# Appendix: Effective thermal expansion of a patterned copper layer

## 1. Conventions and result

A perforated copper ground plane whose holes are filled with resin is treated as a flat layer of uniform thickness. Copper is phase 1 and resin is phase 2. Each phase extends through the full thickness, the phases are bonded along their common edges, and their area fractions satisfy $f_1+f_2=1$. The faces carry no traction and the layer is in plane stress. The thickness strain may therefore differ between the phases, and it does not enter the in-plane equations.

Stress $\boldsymbol\sigma$ and strain $\boldsymbol\varepsilon$ denote in-plane $2\times2$ tensors, with tension positive, and $\mathbf I$ is the $2\times2$ unit tensor. The temperature rise $\theta$ is uniform and is counted from a stress-free state. With linear expansion coefficient $\alpha_i$, phase $i$ obeys

$$\boldsymbol\varepsilon=\frac{\operatorname{tr}\boldsymbol\sigma}{4k_i}\,\mathbf I+\frac{1}{2\mu_i}\Big(\boldsymbol\sigma-\tfrac12\operatorname{tr}\boldsymbol\sigma\,\mathbf I\Big)+\alpha_i\theta\,\mathbf I,\qquad k_i=\frac{E_i}{2(1-\nu_i)},\quad \mu_i=\frac{E_i}{2(1+\nu_i)}. \tag{1}$$

Here $E_i$ is Young's modulus and $\nu_i$ is Poisson's ratio. An equal biaxial stress $s\mathbf I$ thus produces the elastic strain $s/(2k_i)$ in every in-plane direction, which identifies $k_i$ as the plane-stress area modulus.

The pattern is described by a periodic cell, and $\langle\cdot\rangle$ is the area average over it. The layer is isotropic in its plane on the scale of many cells. Its effective constants are defined by its response to a mean stress $\langle\boldsymbol\sigma\rangle=s\mathbf I$:

$$\langle\boldsymbol\varepsilon\rangle=\Big(\frac{s}{2k_{\rm eff}}+\alpha_{\rm eff}\,\theta\Big)\mathbf I. \tag{2}$$

For $k_1\neq k_2$ the result is

$$\alpha_{\rm eff}=f_1\alpha_1+f_2\alpha_2+(\alpha_1-\alpha_2)\,\frac{1/k_{\rm eff}-f_1/k_1-f_2/k_2}{1/k_1-1/k_2}. \tag{3}$$

Since $f_1/k_1+f_2/k_2=1/k_2+f_1(1/k_1-1/k_2)$, the area fractions cancel:

$$\alpha_{\rm eff}=\alpha_2+(\alpha_1-\alpha_2)\,\frac{1/k_{\rm eff}-1/k_2}{1/k_1-1/k_2}. \tag{4}$$

Once the constants of the two phases are known, $k_{\rm eff}$ determines $\alpha_{\rm eff}$. Hole shape, hole spacing and copper coverage enter through $k_{\rm eff}$ and in no other way.

## 2. First derivation: a stress that removes the mismatch

Heat the layer by $\theta\neq0$ and seek a mean stress $s_0\mathbf I$ under which both phases acquire the same strain. If the stress is $s_0\mathbf I$ at every point, equation (1) gives the strain $\alpha_i\theta+s_0/(2k_i)$ in phase $i$. The two strains agree when

$$\alpha_1\theta+\frac{s_0}{2k_1}=\alpha_2\theta+\frac{s_0}{2k_2}, \tag{5}$$

and hence when

$$s_0=-\frac{2(\alpha_1-\alpha_2)\,\theta}{1/k_1-1/k_2}. \tag{6}$$

With this choice the whole layer has one uniform strain $e_0\mathbf I$, where $e_0=\alpha_2\theta+s_0/(2k_2)$. The field satisfies all conditions of the problem:

- The stress is uniform, so its divergence vanishes.
- The traction is continuous across every copper–resin edge, whatever the direction of that edge.
- The strain is uniform, so it derives from the continuous displacement $\mathbf u=e_0\mathbf x$, and the bond is preserved.

By Kirchhoff's uniqueness theorem, which applies for $k_i>0$ and $\mu_i>0$, this is the stress and strain field of the heated layer under the mean stress $s_0\mathbf I$. Its mean strain must therefore agree with definition (2):

$$\frac{s_0}{2k_{\rm eff}}+\alpha_{\rm eff}\theta=\alpha_2\theta+\frac{s_0}{2k_2}. \tag{7}$$

Solving for the effective expansion gives

$$\alpha_{\rm eff}=\alpha_2-\frac{s_0}{2\theta}\Big(\frac1{k_{\rm eff}}-\frac1{k_2}\Big). \tag{8}$$

Inserting $s_0$ from (6) turns (8) into (4), and the identity stated before (4) restores form (3).

## 3. Second derivation: reciprocity and load shares

This route compares two separate states of the same cell and never constructs a uniform field.

**Averaging theorem.** Let $\boldsymbol\sigma^a$ be any periodic stress in equilibrium. Let $\boldsymbol\varepsilon^b$ be any strain derived from a continuous displacement $\mathbf u=\langle\boldsymbol\varepsilon^b\rangle\mathbf x+\tilde{\mathbf u}$ with periodic $\tilde{\mathbf u}$. For a cell of area $A$ with outward normal $\mathbf n$, the divergence theorem gives

$$\langle\boldsymbol\sigma^a:\boldsymbol\varepsilon^b\rangle-\langle\boldsymbol\sigma^a\rangle:\langle\boldsymbol\varepsilon^b\rangle=\langle\boldsymbol\sigma^a:\nabla\tilde{\mathbf u}\rangle=\frac1A\oint\tilde{\mathbf u}\cdot\boldsymbol\sigma^a\mathbf n\,dl=0. \tag{9}$$

The contributions of the inner edges cancel because traction and displacement are continuous there. Those of opposite cell sides cancel because $\tilde{\mathbf u}$ is equal and $\boldsymbol\sigma^a\mathbf n$ is opposite on them.

**The two states.** The first state, marked by a prime, is isothermal and loaded: $\theta=0$ and $\langle\boldsymbol\sigma'\rangle=s\mathbf I$ with $s\neq0$. By (2), $\langle\boldsymbol\varepsilon'\rangle=s\mathbf I/(2k_{\rm eff})$. The second state, without a prime, is heated and free: $\langle\boldsymbol\sigma\rangle=0$ and $\langle\boldsymbol\varepsilon\rangle=\alpha_{\rm eff}\theta\,\mathbf I$.

Let the primed stress work on the unprimed strain. Equation (9) and $\mathbf I:\mathbf I=2$ yield

$$\langle\boldsymbol\sigma':\boldsymbol\varepsilon\rangle=2s\,\alpha_{\rm eff}\,\theta. \tag{10}$$

Write the elastic part of (1) as $\mathsf S\boldsymbol\sigma$, where $\mathsf S$ is the local compliance. It is symmetric, so $\boldsymbol\sigma':\mathsf S\boldsymbol\sigma=\boldsymbol\sigma:\mathsf S\boldsymbol\sigma'=\boldsymbol\sigma:\boldsymbol\varepsilon'$. The same average is therefore

$$\langle\boldsymbol\sigma':\boldsymbol\varepsilon\rangle=\langle\boldsymbol\sigma:\boldsymbol\varepsilon'\rangle+\theta\,\langle\alpha\operatorname{tr}\boldsymbol\sigma'\rangle=\theta\,\langle\alpha\operatorname{tr}\boldsymbol\sigma'\rangle. \tag{11}$$

The first term vanished because (9) makes it $\langle\boldsymbol\sigma\rangle:\langle\boldsymbol\varepsilon'\rangle$, and $\langle\boldsymbol\sigma\rangle=0$.

**Load shares.** Let $\langle\cdot\rangle_i$ be the average over phase $i$, and define

$$w_i=\frac{f_i\,\langle\operatorname{tr}\boldsymbol\sigma'\rangle_i}{2s}. \tag{12}$$

This is the share of the isothermal load carried by phase $i$. Equating (10) and (11) gives

$$\alpha_{\rm eff}=w_1\alpha_1+w_2\alpha_2. \tag{13}$$

Two further equations fix the shares. The mean of $\operatorname{tr}\boldsymbol\sigma'$ is $2s$. The local law gives $\operatorname{tr}\boldsymbol\varepsilon'=\operatorname{tr}\boldsymbol\sigma'/(2k_i)$, while the mean of $\operatorname{tr}\boldsymbol\varepsilon'$ is $s/k_{\rm eff}$. Thus

$$w_1+w_2=1,\qquad \frac{w_1}{k_1}+\frac{w_2}{k_2}=\frac1{k_{\rm eff}}. \tag{14}$$

Eliminating $w_2$ leads to

$$w_1=\frac{1/k_{\rm eff}-1/k_2}{1/k_1-1/k_2}, \tag{15}$$

and (13) becomes $\alpha_{\rm eff}=\alpha_2+(\alpha_1-\alpha_2)w_1$, which is (4).

## 4. What each route assumes

**Both routes** assume linear thermoelasticity with constant coefficients, small strains, a uniform temperature rise, plane stress in a flat layer, intact bonds, and in-plane isotropy of each phase and of the layer as a whole. Both require $k_1\neq k_2$: the first route in (6), the second in (15).

**The first route** additionally uses uniqueness of the elastic solution. It needs a single stress $s_0$ that equalises the strains of all phases. Two phases impose one equation on $s_0$. Three phases impose two equations, so the construction then works if the constants happen to satisfy both. Neither the reciprocal symmetry of the compliance nor any average over a single phase is used.

**The second route** additionally uses the symmetry of $\mathsf S$ and the averaging theorem (9). Its intermediate result $\alpha_{\rm eff}=\sum_i w_i\alpha_i$ holds for any number of phases, because (10)–(12) do not count them. The restriction to two phases enters at (14), where two equations must determine all shares.

The second route also settles the excluded case. If $k_1=k_2$, the uniform stress $s\mathbf I$ solves the isothermal problem, so $w_i=f_i$ and $\alpha_{\rm eff}=f_1\alpha_1+f_2\alpha_2$. The area fractions are then needed, since $k_{\rm eff}=k_1$ carries no information about the pattern.

## 5. Application to a resin-filled ground plane

**Phase constants.** Copper is modelled as an isotropic polycrystal. Its cubic constants are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (room temperature; compiled values, Blaschke). The bulk modulus is $K=(C_{11}+2C_{12})/3$. The shear modulus $\mu_1$ is taken as Hill's mean of the Voigt and Reuss values,

$$\mu_1=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right],\qquad k_1=\frac{9K\mu_1}{3K+4\mu_1}. \tag{16}$$

The second formula is $E_1/[2(1-\nu_1)]$ expressed through $K$ and $\mu_1$. The results are $\mu_1=$ 47.5 GPa and $k_1=$ 97.4 GPa. The expansion of copper is $\alpha_1=$ 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online).

The resin is a model material with assumed values $E_2=$ 4 GPa, $\nu_2=$ 0.35 and $\alpha_2=$ 50 ppm/K, so $k_2=$ 3.08 GPa. The resin-filled holes occupy the area fraction $f_2=$ 0.3.

**A solvable pattern.** Let the cell be filled with discs of many sizes, down to vanishing size. Each consists of a resin core of radius $\sqrt{f_2}\,R$ inside a copper ring of outer radius $R$. The radial displacement is $Pr$ in the core and $Qr+Z/r$ in the ring, and the radial stress in the ring is $2k_1(Q-\alpha_1\theta)-2\mu_1Z/r^2$. Under equal biaxial load every disc edge has the same strain $Q+Z/R^2$ and the same normal traction $s$, so the discs fit together. At $\theta=0$, continuity at the core gives $Z=f_2R^2Q(k_1-k_2)/(k_2+\mu_1)$, and therefore

$$k_{\rm eff}=\frac{s}{2(Q+Z/R^2)}=\frac{k_1(k_2+\mu_1)-f_2\mu_1(k_1-k_2)}{k_2+\mu_1+f_2(k_1-k_2)}. \tag{17}$$

Solving the heated disc with $s=0$ directly gives

$$\alpha_{\rm eff}=\alpha_1+\frac{f_2k_2(k_1+\mu_1)(\alpha_2-\alpha_1)}{k_1k_2+\mu_1(f_1k_1+f_2k_2)}. \tag{18}$$

Substituting (17) into (4) reproduces (18), which confirms the general result on a pattern with non-uniform fields.

**Values for the model layer.**

| Quantity | Value |
|---|---|
| $k_{\rm eff}$ from (17) | 45.4 GPa |
| Load share $w_2$ of the resin | 0.0373 |
| $\alpha_{\rm eff}$ from (4) | 17.8 ppm/K |
| Area mean $f_1\alpha_1+f_2\alpha_2$ | 26.6 ppm/K |

The effective expansion lies below the area mean because the resin carries a smaller share of the load than its share of the area. If $k_2\to0$ while $k_{\rm eff}$ tends to a positive limit, (15) gives $w_1\to1$: a plane with empty holes expands like solid copper.

Substituting (17) into (4) gives $\alpha_{\rm eff}$ of the disc pattern at any resin fraction $f_2$, plotted here beside the area mean for the copper constants above and a resin with $E_2=$ 4 GPa, $\nu_2=$ 0.35 and $\alpha_2=$ 50 ppm/K. The two curves meet only at pure copper and pure resin. In between, the effective expansion stays below the area mean, rising slowly at first and steeply as the copper rings become thin.

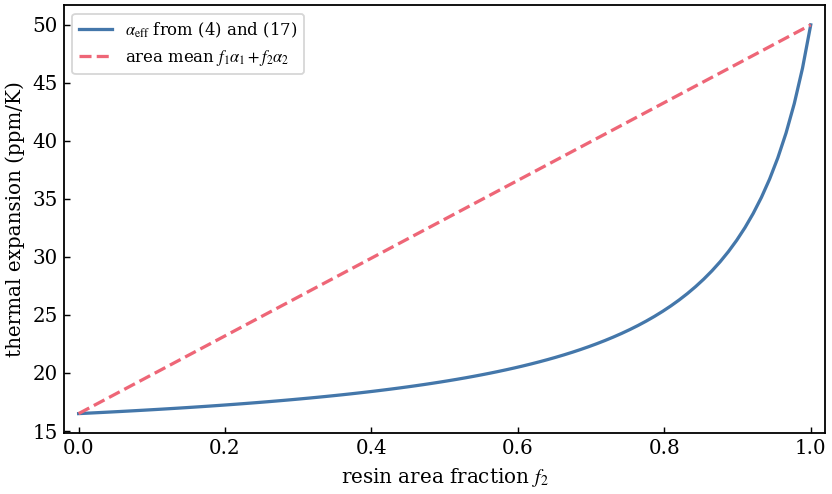

**Error in the stiffness.** Differentiating (4) shows how a small relative error $\delta$ in $k_{\rm eff}$ changes the predicted expansion:

$$\delta\alpha_{\rm eff}=-\frac{\alpha_2-\alpha_1}{1/k_2-1/k_1}\,\frac{\delta}{k_{\rm eff}}. \tag{19}$$

For the model layer, an overestimate of $k_{\rm eff}$ by the fraction $\delta=$ 0.05 lowers $\alpha_{\rm eff}$ by 0.117 ppm/K to first order.